Silicon uptake by a metal line and the depth of a contact spike

An aluminium line touches silicon at a contact above a shallow junction. Silicon dissolves into the line, and metal fills the pit left behind. This metal-filled pit is the spike. The problems below find its depth from the amount of silicon that the line takes up.

Conventions and premises

The line has the constant cross-section A_l and runs in one direction from the contact, along x > 0. The concentration c(x,t) counts dissolved silicon atoms per volume of metal. Temperature, diffusivity D and solubility c_s are constant. The line holds no silicon at t = 0. From then on its end at x = 0 is kept at c_s over the whole cross-section. Silicon enters through this end alone. The silicon crystal has n_Si atoms per volume, and the spike has straight walls, a flat bottom and the area A_s.

Problem 1. The silicon profile

Find c(x,t) in a line long enough to be treated as semi-infinite.

Solution. The diffusion equation and its conditions are

∂c/∂t = D ∂²c/∂x², c(x,0) = 0, c(0,t) = c_s, c → 0 for x → ∞.

Try c = c_s f(η) with η = x/(2√(Dt)). The derivatives are

∂c/∂t = −c_s η f′/(2t)
∂²c/∂x² = c_s f″/(4Dt).

Inserting them gives f″ + 2η f′ = 0, so f′ = −K exp(−η²) with a constant K. The conditions f(0) = 1 and f(∞) = 0 require K ∫₀^∞ exp(−η²) dη = 1. This integral is √π/2, hence K = 2/√π and

c(x,t) = c_s erfc[x/(2√(Dt))].

For any x > 0, η grows without bound as t → 0, so the initial condition is met too.

Problem 2. The amount taken up

How many silicon atoms N(t) have entered the line by time t?

Solution. Fick's first law gives the flux into the line at x = 0:

J(t) = −D ∂c/∂x = c_s √(D/(πt)).

The flux diverges at t = 0, but its time integral is finite:

N(t) = A_l ∫₀^t J(t′) dt′ = 2 c_s A_l √(Dt/π).

The stored silicon must give the same number. With x = 2√(Dt) η,

A_l ∫₀^∞ c dx = 2 c_s A_l √(Dt) ∫₀^∞ erfc(η) dη.

The last integral equals 1/√π, which reproduces N(t). The line therefore holds as much silicon as a saturated piece of length 2√(Dt/π).

Problem 3. From atoms to depth

Convert N(t) into the spike depth d. Then find how d changes if the metal inside the spike also holds silicon at the concentration c_s.

Solution. A spike of depth d removes n_Si A_s d atoms from the crystal. If the silicon held by the metal inside the spike is left out of the balance, all of these atoms are in the line, so n_Si A_s d = N(t) and

d = [2 c_s A_l/(n_Si A_s)] √(Dt/π).

The depth grows as √t. It is proportional to the line cross-section and inversely proportional to the spike area.

If the metal in the spike holds silicon at c_s, the balance for the new depth d′ is

n_Si A_s d′ = N(t) + c_s A_s d′.

It follows that d′ = d/(1 − c_s/n_Si). The simpler formula for d thus rests on c_s ≪ n_Si.

Problem 4. A line of finite length

The line now ends at x = L, where no silicon can leave. Find N(t) and the greatest possible spike depth.

Solution. Write c = c_s(1 − v). Then v obeys the diffusion equation with v = 0 at x = 0, ∂v/∂x = 0 at x = L, and v = 1 at t = 0. The functions sin(q_k x) with q_k = (2k+1)π/(2L), k = 0, 1, 2, …, meet both end conditions. Expanding the initial value 1 in them gives the coefficients

b_k = (2/L) ∫₀^L sin(q_k x) dx = 4/[(2k+1)π].

Each term decays as exp(−D q_k² t). Integrating c over the line yields

N(t) = c_s A_l L {1 − Σ_k 8/[(2k+1)²π²] exp[−(2k+1)²π²Dt/(4L²)]}.

Every term of the sum is positive, so N(t) stays below c_s A_l L. With the balance n_Si A_s d = N(t), the depth stays below

d_max = c_s A_l L/(n_Si A_s).

A short line thus limits the spike by saturating. Whether a given line counts as long can be tested by comparing this N(t) with that of Problem 2.

Problem 5. Junction time and silicon added beforehand

The junction lies at depth x_j below the silicon surface. For a long line, find the time t_j at which the spike reaches it. Then let the line start with a uniform silicon concentration c_0 < c_s, and find the c_0 that makes the spike just reach the junction at the end of an anneal of duration t.

Solution. Setting d = x_j in the result of Problem 3 and solving for time gives

t_j = (π/D) [n_Si A_s x_j/(2 c_s A_l)]².

With silicon present at the start, c − c_0 obeys the same equation as before, starts at zero and has the end value c_s − c_0. The atoms entering the line are therefore counted by replacing c_s with c_s − c_0 in N(t). The depth becomes

d(c_0) = (1 − c_0/c_s) d,

where d is the depth for c_0 = 0. If d exceeds x_j, the limiting concentration is

c_0 = c_s (1 − x_j/d).

A larger c_0 leaves the spike short of the junction.

Problem 6. An Al-Cu line over a shallow junction

An Al-Cu line is annealed at 400 °C for 1800 s. It is 1000 nm wide, 500 nm thick and 0.1 mm long, with the contact at one end. The contact is a square of side 500 nm, and the junction depth is x_j = 150 nm.

The line is treated as a model alloy whose copper content enters through D and c_s alone. The assumed parameters at the anneal temperature are:

D = 10⁻⁹ cm²/s
c_s = 1.5 × 10²⁰ atoms/cm³
n_Si = 5 × 10²² atoms/cm³
spike area as a fraction of the contact area = 0.4

Does the spike reach the junction? Compare it with uniform dissolution over the whole contact, and find the silicon content that would prevent the breach.

Solution.

Step 1: areas. The line cross-section is A_l = 5.00 × 10⁵ nm², and the spike area is A_s = 1.00 × 10⁵ nm².

Step 2: depth. The diffusion length is √(Dt) = 0.0134 mm. The formula of Problem 3 gives

d = 227 nm.

This exceeds x_j, so the model predicts a breached junction. Counting the silicon held in the spike's metal, as in Problem 3, raises the depth by 0.30 %.

Step 3: line length. The series of Problem 4 gives a depth of 227.1 nm, against 227.1 nm from the long-line formula. The line therefore counts as long for this anneal. Its saturation limit is d_max = 1500 nm.

Step 4: time. The spike reaches the junction after

t_j = 785 s,

which is before the anneal ends.

Anneal time is varied in the figure, which shows the spike depth for the 0.1 mm line and from the long-line formula, with the areas, D = 10⁻⁹ cm²/s and c_s = 1.5 × 10²⁰ atoms/cm³ held fixed. The two curves coincide where they cross the junction depth and still do at the end of the anneal. They part only at much longer times, when the finite line saturates and its spike depth levels off at d_max.

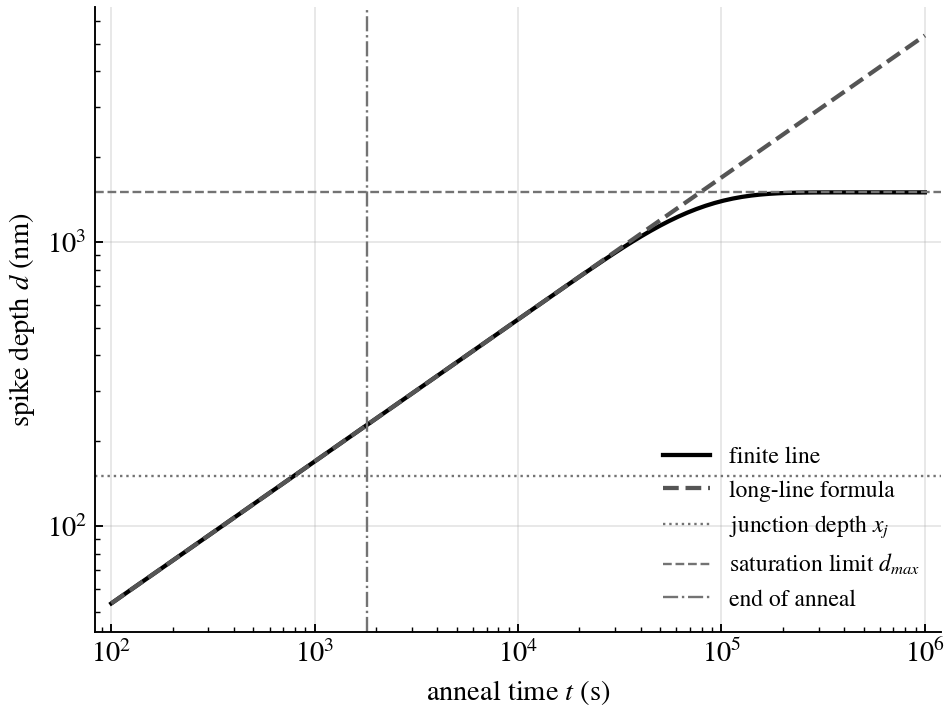

Step 5: uniform dissolution. If the same number of atoms leaves the whole contact area evenly, the depth is 90.8 nm, less than x_j. The breach thus comes from concentrating the loss on part of the contact. Since d is proportional to 1/A_s, the depth equals x_j when the spike covers a fraction 0.606 of the contact. A smaller spike area gives a breach by the end of this anneal.

Step 6: silicon in the line. The limiting starting concentration from Problem 5 is

c_0 = 5.09 × 10¹⁹ atoms/cm³,

or a fraction 0.339 of the solubility. Within the model, a line that starts with more silicon than this keeps the spike above the junction throughout the anneal.